Dear colleague,

In the random-phase approximation, a clean three-dimensional semimetal at zero temperature, with isotropic J = 3/2 bands that touch quadratically at the Fermi level, has a dielectric function that diverges as ω^(−1/2) at low frequency for q → 0, and as 1/q at small q in the static limit. Here is the derivation, followed by numbers for a model of Pr₂Ir₂O₇ at terahertz frequencies.

**1. Premises and conventions**

Four states with angular momentum J = 3/2 meet at 𝐤 = 0. The bands are isotropic and parabolic, the temperature is zero, and the Fermi level lies at the touching point. There is no scattering. Electrons respond as independent particles to the total potential (random-phase approximation). All other polarisation is collected in a real constant ε∞. Fields vary as exp(i𝐪·𝐫 − iωt), units are SI, and e > 0.

With 𝐧 = 𝐤/k, the operator (𝐧·𝐉)² has the eigenvalues 9/4 and 1/4, each twice. The projectors on the two doublets are therefore

P₋(𝐧) = ½[(𝐧·𝐉)² − 1/4],  P₊(𝐧) = ½[9/4 − (𝐧·𝐉)²].

The Hamiltonian is

H(𝐤) = (ħ²k²/2mₑ) P₊ − (ħ²k²/2mₕ) P₋,  mₑ, mₕ > 0.

Since k²(𝐧·𝐉)² = (𝐤·𝐉)², its entries are quadratic polynomials in 𝐤. The lower doublet is full and the upper one is empty.

**2. Overlap of the doublets**

A potential exp(i𝐪·𝐫) takes an electron from 𝐤 to 𝐤′ = 𝐤 + 𝐪. Summed over both doublets, the squared matrix element is W = Tr[P₋(𝐧)P₊(𝐧′)]. This trace counts all four states, so no further spin factor appears.

Put 𝐧 along z and 𝐧′ = (sin θ, 0, cos θ). Then P₋ selects m = ±3/2. In each of these states ⟨Jz²⟩ = 9/4 and ⟨Jx²⟩ = ½(15/4 − 9/4) = 3/4, while JxJz + JzJx has no diagonal element. Hence

W = ½[2·9/4 − 2(9/4 cos²θ + 3/4 sin²θ)] = (3/2) sin²θ.  (1)

**3. Density response**

The energy of the transition is

E = ħ²k′²/2mₑ + ħ²k²/2mₕ.

First-order perturbation theory (the Lindhard formula) gives a resonant term 1/(E − ħω) from 𝐤 → 𝐤 + 𝐪 and an antiresonant term 1/(E + ħω) from 𝐤 → 𝐤 − 𝐪. Because H(−𝐤) = H(𝐤), replacing 𝐤 by −𝐤 in the second term gives it the same W and E as the first. The ratio of induced electron density to total potential energy is thus

χ(q,ω) = −∫ d³k/(2π)³ W · 2E/(E² − ħ²ω²),  Im ω > 0.

Real frequencies are reached from above. Poisson's equation gives ε = ε∞ − e²χ/(ε₀q²), so

ε(q,ω) = ε∞ + (e²/ε₀q²) ∫ d³k/(2π)³ (3/2) sin²θ · 2E/(E² − ħ²ω²).  (2)

**4. The limit q → 0 at fixed frequency**

Let α be the angle between 𝐤 and 𝐪. From 𝐤 × 𝐤′ = 𝐤 × 𝐪 follows

sin²θ = q² sin²α / k′².

Also |𝐤 × 𝐪| = |𝐤′ × 𝐪| ≤ k′q, so sin²θ ≤ q²/k². After division by q², this bound cancels the factor k² of the volume element. For Im ω > 0 the energy factor in (2) is bounded and falls as 2/E at large E, where E ≥ ħ²k²/2mₕ. The integrand therefore has an integrable bound independent of q, and dominated convergence allows the limit to be taken under the integral.

In that limit k′ → k and W/q² → (3/2) sin²α/k². The average of sin²α over directions is 2/3, which leaves 1/k². The energy becomes

E = ħ²k²/2μ,  1/μ = 1/mₑ + 1/mₕ.

With d³k = 4πk² dk, equation (2) reduces to

ε(ω) = ε∞ + (e²/2π²ε₀) ∫₀^∞ dk 2E/(E² − ħ²ω²).  (3)

**5. The frequency integral**

Take ω = iν with ν > 0 and put k = κy, where κ = √(2μħν)/ħ. Then E = ħν y², and the integral in (3) is (2κ/ħν) I with

I = ∫₀^∞ y² dy/(1 + y⁴).

The substitution y → 1/y gives I = ∫₀^∞ dy/(1 + y⁴). Taking half the sum of the two forms and setting w = y − 1/y,

I = ½ ∫₀^∞ (1 + 1/y²) dy/[(y − 1/y)² + 2] = ½ ∫₋∞^∞ dw/(w² + 2) = π/(2√2).

Define a frequency ω₀ by

√ω₀ = e²√(2μ)/(4πε₀ħ^(3/2)).

Then

ε(iν) = ε∞ + √2 (ω₀/ν)^(1/2).

Both sides are analytic for Im ω > 0, where ν = −iω has a positive real part, so the equality holds throughout that half-plane. On approaching real ω > 0, the phase of ν tends to −π/2 and ν^(−1/2) tends to exp(iπ/4) ω^(−1/2). Since √2 exp(iπ/4) = 1 + i,

**ε(ω) = ε∞ + (1 + i)(ω₀/ω)^(1/2).**  (4)

In Gaussian units e²/(4πε₀) becomes e², and the second term reads (1 + i) e²√(2μ)/(ħ^(3/2)ω^(1/2)).

The conductivity of the touching bands is defined by ε − ε∞ = iσ/(ε₀ω). Therefore

σ(ω) = (1 − i) ε₀ (ω₀ω)^(1/2).  (5)

Its real part, the absorptive one, grows as ω^(1/2).

**6. The static limit at fixed q**

Set ω = 0 in (2), so that the energy factor is 2/E, and measure 𝐤 in units of q. The volume element gives q³, 1/E gives q^(−2), the prefactor gives q^(−2), and sin²θ is unchanged. Hence ε(q,0) − ε∞ is proportional to 1/q for any mass ratio. The coefficient is positive. It is also finite: at large k the integrand, including k², falls as 1/k², and E does not vanish at finite k because 𝐤 and 𝐤′ differ by 𝐪.

For mₑ = mₕ = 2μ the coefficient has a closed form. Write 𝐤 = 𝐩 − 𝐪/2, 𝐤′ = 𝐩 + 𝐪/2, p = qt/2, and let u be the cosine of the angle between 𝐩 and 𝐪. Then

E = ħ²q²(t² + 1)/(8μ),
sin²θ = 4t²(1 − u²)/[(t² + 1)² − 4t²u²],
d³p = (q/2)³ 2πt² dt du.

Inserted in (2), these give

ε(q,0) − ε∞ = [3e²μ/(π²ε₀ħ²q)] K,

K = ∫₀^∞ dt t⁴/(t² + 1) ∫₋₁^1 du (1 − u²)/[(t² + 1)² − 4t²u²].

With L = ln|(t + 1)/(t − 1)|, partial fractions turn the u-integral into

1/(2t²) − (t² − 1)² L/[4t³(t² + 1)].

Using (t² − 1)² = (t² + 1)² − 4t²,

K = ∫₀^∞ (½ − tL/4) dt − ½∫₀^∞ dt/(t² + 1) + ∫₀^∞ t³L dt/(t² + 1)².

The first integrand has the primitive t/4 − (t² − 1)L/8, which vanishes at both ends. The second term is −π/4. For the third, consider

G(a,b) = ∫₀^∞ t ln|(t + a)/(t − a)| dt/(t² + b²).

Since the principal value of ∫₀^∞ dt/(t² − a²) is zero, ∂G/∂a = πb/(a² + b²). With G(0,b) = 0 this gives G(1,b) = π arctan(1/b). Now t³/(t² + 1)² = t/(t² + 1) − t/(t² + 1)². The first part contributes G(1,1) = π²/4. The second contributes ½∂G(1,b)/∂b at b = 1, which is −π/4. Thus K = π(π − 2)/4 and

**ε(q,0) = ε∞ + 3(π − 2) e²μ/(4πε₀ħ²q)  for mₑ = mₕ.**  (6)

**7. Numbers for a model of Pr₂Ir₂O₇**

I model Pr₂Ir₂O₇ by the premises of section 1, with assumed masses mₑ = 5 m₀ and mₕ = 8 m₀, where m₀ is the free-electron mass, and an assumed ε∞ = 10. The reduced mass is then μ = 3.08 m₀, and the scale in (4) is ħω₀ = 167 eV.

Take a photon energy ħω = 4 meV, which is a frequency ω/2π = 9.67 × 10¹¹ Hz. Equation (4) gives

(ω₀/ω)^(1/2) = 205,
Re ε = 215,
Im ε = 205.

The touching bands contribute more to Re ε than the assumed ε∞ does. Equation (5) gives Re σ = 110 S/cm. At four times this frequency, the same model has half the Im ε and twice the Re σ.

Both Re ε and Im ε from equation (4) lie above the assumed ε∞ = 10 at every photon energy plotted, with the masses held at mₑ = 5 m₀ and mₕ = 8 m₀. On the logarithmic axes Im ε is a straight line of slope −1/2. Re ε exceeds it by the constant ε∞, so the two curves nearly coincide at low frequency and separate as ħω grows.

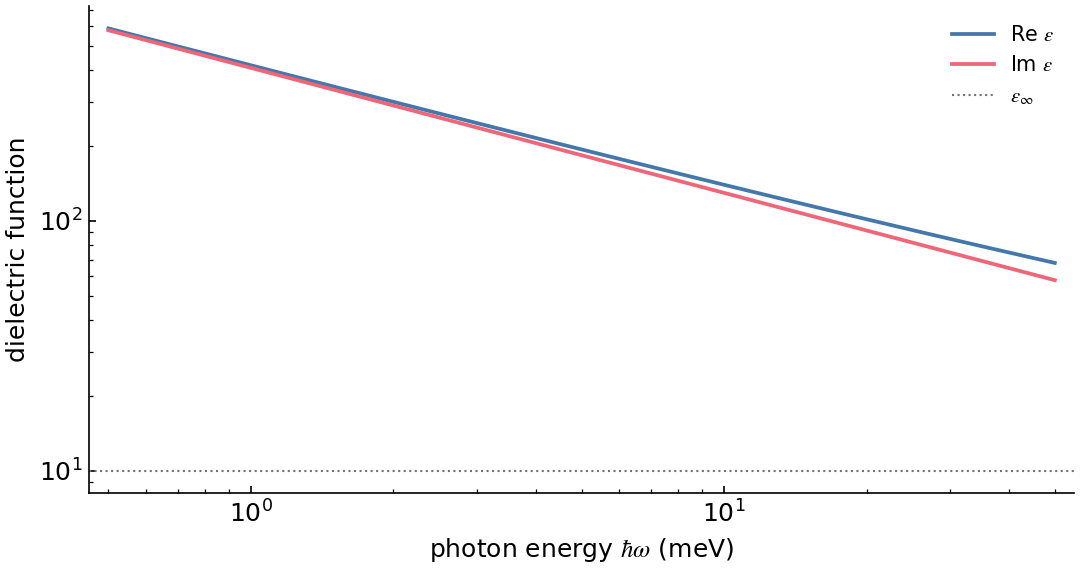

